\section{Saturating damage accumulation from linear recombination}

\subsection{Statement and conventions}

A Monte Carlo calculation of germanium pre-amorphisation of silicon follows ions one by one and books the damage they create in depth cells. Let $D$ be the dose in ions per area and $n$ the density of Frenkel pairs at a fixed depth, each pair being one vacancy and one interstitial. Let $g$ be the density of pairs created per unit dose, before recombination with stored damage. Since $g$ is a number per volume divided by a number per area, its unit is an inverse length: it counts the pairs created per ion and per unit depth.

At stored density $n$, a fraction $n/n_s$ of the newly created pairs is lost by recombination, with $0\le n\le n_s$. Each loss lowers the count by one pair. When a new interstitial fills an old vacancy, for instance, the new vacancy and the old interstitial remain and count as one pair. For a target that starts undamaged, and for $g$ independent of dose, the stored density is
\begin{equation}
 n(D)=n_s\left[1-\exp\left(-\frac{gD}{n_s}\right)\right].
 \label{eq:result}
\end{equation}
The abbreviation $u=gD/n_s$ denotes the created density in units of the saturation density.

The numerical values below belong to a model target with an assumed saturation density $n_s$ of 20 nm$^{-3}$ and an assumed creation density $g_p$ of 25 nm$^{-1}$ at the depth of greatest damage. Doses are given in nm$^{-2}$, where $1\,\mathrm{nm^{-2}}=10^{14}\,\mathrm{cm^{-2}}$.

\subsection{First derivation: balance over a dose increment}

\paragraph{The rate equation.}
Raise the dose from $D$ to $D+\Delta D$. The ions create $g\,\Delta D$ pairs per volume. During this step the stored density does not fall and rises by no more than $g\,\Delta D$, because the number of pairs removed by recombination lies between zero and the number created. The loss fraction therefore differs from $n(D)/n_s$ by at most $g\,\Delta D/n_s$, and the density $r$ of recombined pairs obeys
\begin{equation}
 \left|r-g\,\Delta D\,\frac{n(D)}{n_s}\right|
 \le \frac{(g\,\Delta D)^2}{n_s}.
\end{equation}
The net gain is $g\,\Delta D-r$. Division by $\Delta D$ and the limit $\Delta D\to0$ remove the quadratic remainder and leave
\begin{equation}
 \frac{dn}{dD}=g\left(1-\frac{n}{n_s}\right),\qquad n(0)=0.
 \label{eq:rate}
\end{equation}

\paragraph{Its solution.}
Let $w=n_s-n$ be the distance from saturation. Equation \eqref{eq:rate} becomes $dw/dD=-(g/n_s)w$ with $w(0)=n_s$. Multiplication by an exponential factor gives
\begin{equation}
 \frac{d}{dD}\left[w\,e^{gD/n_s}\right]
 =e^{gD/n_s}\left(\frac{dw}{dD}+\frac{g}{n_s}w\right)=0.
\end{equation}
The bracket keeps its initial value $n_s$, so that $w=n_s e^{-gD/n_s}$. Inserting $n=n_s-w$ yields Eq.~\eqref{eq:result}. The same steps with an initial density $n_0$ give $n=n_s-(n_s-n_0)e^{-gD/n_s}$.

\paragraph{Limits and bookkeeping.}
Expansion at small $u$ gives
\begin{equation}
 n=gD-\frac{(gD)^2}{2n_s}+O(D^3).
\end{equation}
The first term is creation without loss. The second is the accumulated loss when the stored density is approximated by $gD$. For $D\to\infty$ the density tends to $n_s$. Of all pairs created up to dose $D$, the fraction lost is
\begin{equation}
 \ell=1-\frac{n}{gD}=1-\frac{1-e^{-u}}{u}.
\end{equation}
For the model target at the depth of greatest damage this gives the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$D$ (nm$^{-2}$) & $g_pD$ (nm$^{-3}$) & $n$ (nm$^{-3}$) & $\ell$ \\
\hline
0.40 & 10 & 7.87 & 0.213 \\
0.80 & 20 & 12.6 & 0.368 \\
2.0 & 50 & 18.4 & 0.633 \\
4.0 & 100 & 19.9 & 0.801 \\
\hline
\end{tabular}
\end{center}

\paragraph{Updating a Monte Carlo cell.}
Suppose that a simulated ion represents a finite dose and creates a density $a_k$ in the cell at update $k$. Solving the rate equation across this deposit gives the rule
\begin{equation}
 n_{k}=n_s-(n_s-n_{k-1})e^{-a_k/n_s}.
 \label{eq:update}
\end{equation}
After $N$ updates from $n_0=0$, the factors multiply to $\exp(-\sum_k a_k/n_s)$. The result depends on the sum of the deposits and not on their order or individual sizes.

If the loss fraction is instead held at its value before each deposit, the update is
\begin{equation}
 n_k=n_{k-1}+a_k\left(1-\frac{n_{k-1}}{n_s}\right),\qquad
 n_N=n_s\left[1-\prod_{k=1}^{N}\left(1-\frac{a_k}{n_s}\right)\right].
 \label{eq:linear}
\end{equation}
For $0<a_k<n_s$ the inequality $1-x<e^{-x}$ shows that this rule overestimates the stored density. For $a_k>n_s$ and $n_{k-1}<n_s$ it carries the density beyond $n_s$ in a single update. With a dose of 2.0 nm$^{-2}$ divided into 10 equal deposits, Eq.~\eqref{eq:linear} gives 18.9 nm$^{-3}$, whereas Eq.~\eqref{eq:update} gives 18.4 nm$^{-3}$.

\paragraph{Extent of the amorphous layer.}
Let the model count a cell as amorphous when $n\ge n_a$, with an assumed threshold $n_a$ of 16 nm$^{-3}$, below $n_s$. Inversion of Eq.~\eqref{eq:result} gives the threshold dose
\begin{equation}
 D_a=\frac{n_s}{g}\,\Lambda,\qquad
 \Lambda=\ln\frac{n_s}{n_s-n_a}.
 \label{eq:threshold}
\end{equation}
At the depth of greatest damage it is 1.29 nm$^{-2}$.

Now let creation vary with depth $z$ as $g(z)=g_p\exp[-(z-z_p)^2/(2\sigma^2)]$, with an assumed peak depth $z_p$ of 20 nm and an assumed width $\sigma$ of 15 nm. Each depth obeys Eq.~\eqref{eq:result} with its own $g(z)$. The threshold is met where $g(z)D=n_s\Lambda$. For $g_pD>n_s\Lambda$ the deeper solution is
\begin{equation}
 z_+=z_p+\sigma\sqrt{2\ln\frac{g_pD}{n_s\Lambda}}.
\end{equation}
At a dose of 4.0 nm$^{-2}$ this edge lies at 42.6 nm. The density at the surface is then 17.4 nm$^{-3}$, which exceeds $n_a$. Because $g(z)$ has a single maximum between the surface and $z_+$, the amorphous layer of the model reaches without a gap from the surface to that edge.

The plot below shows the stored density against depth for the four doses of the table, with $n_s$ = 20 nm$^{-3}$, $g_p$ = 25 nm$^{-1}$, $z_p$ = 20 nm and $\sigma$ = 15 nm held fixed. As the dose rises, the profile flattens near its peak while its deep flank moves further into the target. The two lower doses stay below $n_a$ at every depth, a dose of 2.0 nm$^{-2}$ gives a buried amorphous layer, and at 4.0 nm$^{-2}$ the layer includes the surface.

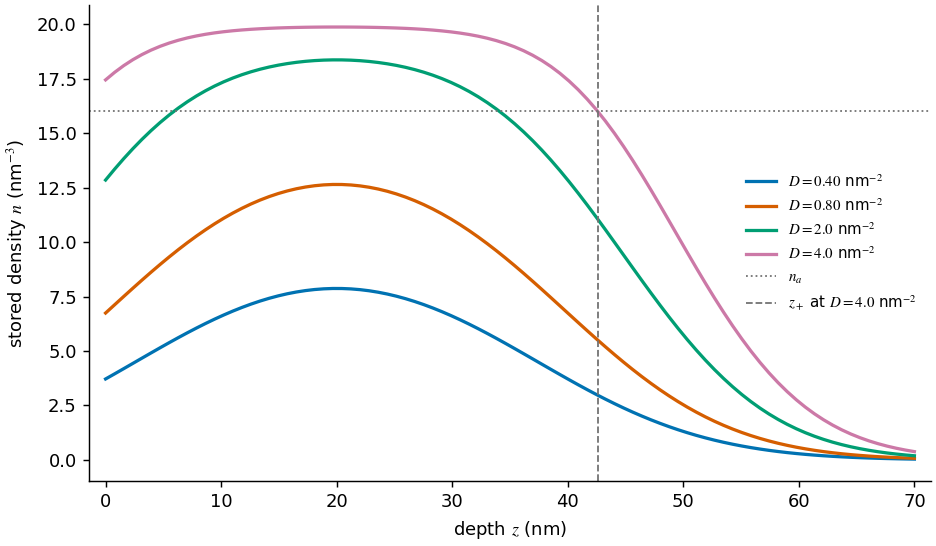

\subsection{Second derivation: counting unoccupied sites}

\paragraph{The microscopic model.}
This route uses no differential equation. Divide the target into cells small enough for $g$ to be uniform within each. A cell of volume $V$ contains $M=n_sV$ storage sites, and each site can hold one pair. Every created pair selects one of the $M$ sites with equal probability, independently of all other selections. On an empty site it is stored. On an occupied site one pair recombines and one remains, so the site stays occupied.

When the cell stores $nV$ pairs, the probability that a new pair meets an occupied site is $nV/M=n/n_s$. The model thus realises the stated recombination law, event by event.

\paragraph{The mean density.}
At dose $D$ the number of created pairs in the cell is $K=gDV$; choose $V$ and $D$ such that $M$ and $K$ are integers. A given site is empty at the end if none of the $K$ selections has chosen it. One selection avoids it with probability $1-1/M$. Independence gives the probability
\begin{equation}
 q_1=\left(1-\frac1M\right)^K
\end{equation}
that it is still empty. The mean number of occupied sites is $M(1-q_1)$, and the mean stored density is therefore
\begin{equation}
 \langle n\rangle=n_s\left[1-\left(1-\frac1M\right)^K\right].
 \label{eq:finite}
\end{equation}

For $M>1$ the logarithm satisfies $-1/(M-1)\le\ln(1-1/M)\le-1/M$. Multiplication by $K$ and exponentiation give
\begin{equation}
 e^{-K/(M-1)}\le q_1\le e^{-K/M}.
\end{equation}
Here $K/M=gD/n_s=u$. As the number of sites grows at fixed $u$, both bounds tend to $e^{-u}$. The mean density consequently tends to Eq.~\eqref{eq:result}. The exponential is the probability that a site has escaped every selection.

\paragraph{Concentration about the mean.}
It remains to show that one realisation of the cell, and not just the average over many, approaches this density. Let $\epsilon$ be the fraction of empty sites. Two different sites are both empty with probability $q_2=(1-2/M)^K$. The square of $\epsilon$ contains $M$ terms with equal sites and $M(M-1)$ terms with different sites, each divided by $M^2$. Its variance is hence
\begin{equation}
 \operatorname{var}\epsilon
 =\frac{q_1}{M}+\left(1-\frac1M\right)q_2-q_1^2.
 \label{eq:variance}
\end{equation}
For $M\ge2$ one has $0\le1-2/M\le(1-1/M)^2$, so that $q_2\le q_1^2$ and $\operatorname{var}\epsilon\le1/M$. Chebyshev's inequality bounds the probability of a deviation larger than $\delta$ by $1/(M\delta^2)$. For every fixed $\delta>0$ this bound vanishes as $M\to\infty$. The stored density of a single large cell thus converges in probability to Eq.~\eqref{eq:result}, which completes the derivation.

\paragraph{The scatter of a finite cell.}
The leading size of the scatter follows from the logarithms
\begin{equation}
 \ln q_2=-2u-\frac{2u}{M}+O(M^{-2}),\qquad
 \ln q_1^2=-2u-\frac{u}{M}+O(M^{-2}).
\end{equation}
They give $q_2-q_1^2=-ue^{-2u}/M+O(M^{-2})$. Substitution in Eq.~\eqref{eq:variance} yields
\begin{equation}
 \operatorname{var}n
 =\frac{n_s^2}{M}\left[e^{-u}-(1+u)e^{-2u}\right]+O(M^{-2}).
\end{equation}
For an assumed cell volume of 500 nm$^3$ and a dose of 0.80 nm$^{-2}$ at the depth of greatest damage, the leading term gives a standard deviation of 0.0624 nm$^{-3}$ about a density of 12.6 nm$^{-3}$. This is the scatter of site selection at fixed $K$; fluctuations in the number of created pairs are not part of it.

\subsection{What each route assumes}

\paragraph{Premises shared by both routes.}
Creation must not depend on the damage already present, and stored pairs must not disappear between ions. The first premise can be relaxed. Let $G$ be the total density of pairs created up to dose $D$. Both derivations then hold with $G$ in place of $gD$:
\begin{equation}
 n=n_s\left(1-e^{-G/n_s}\right),\qquad
 G=\int_0^D g\,dD'.
\end{equation}
When stored damage changes the paths of later ions, and through them $g$, the density still has this form in $G$, but $G$ is no longer proportional to $D$.

The second premise changes the saturation level. Suppose that stored pairs also anneal with lifetime $\tau$ under a constant flux $\phi=dD/dt$. The rate equation gains the term $-n/(\phi\tau)$, and its stationary density is
\begin{equation}
 n_\infty=\frac{n_s}{1+n_s/(g\phi\tau)}<n_s.
\end{equation}
The damage then depends on flux as well as on dose.

\paragraph{Premises of the first route.}
The balance takes the linear loss fraction as given and needs no picture of sites. It treats $n$ as a smooth, deterministic density and applies the loss fraction to that density. Pairs created earlier within a dose increment count as stored damage for those created later. The route gives the density for any initial value between zero and $n_s$, but no information about scatter.

\paragraph{Premises of the second route.}
The site count derives the linear loss fraction from three microscopic premises: a fixed number of sites, single occupation, and uniform independent selection. It requires many sites per cell for the exponential, while Eq.~\eqref{eq:finite} holds for any finite number. In return it supplies the variance.

Independent selection includes pairs from the same cascade. Suppose instead that each cascade places its pairs on $b$ different sites, chosen at random, so that they cannot recombine with one another. A site escapes one cascade with probability $1-b/M$. After $K/b$ cascades the mean density is
\begin{equation}
 \langle n\rangle=n_s\left[1-\left(1-\frac bM\right)^{K/b}\right].
\end{equation}
At fixed $b$ and $u$ this tends to Eq.~\eqref{eq:result} as $M\to\infty$. If $b/M$ stays finite, it is Eq.~\eqref{eq:linear} with equal deposits $a_k=n_sb/M$. The linear update therefore describes deposits whose pairs recombine with earlier damage but not among themselves, whereas the exponential update includes both kinds of recombination.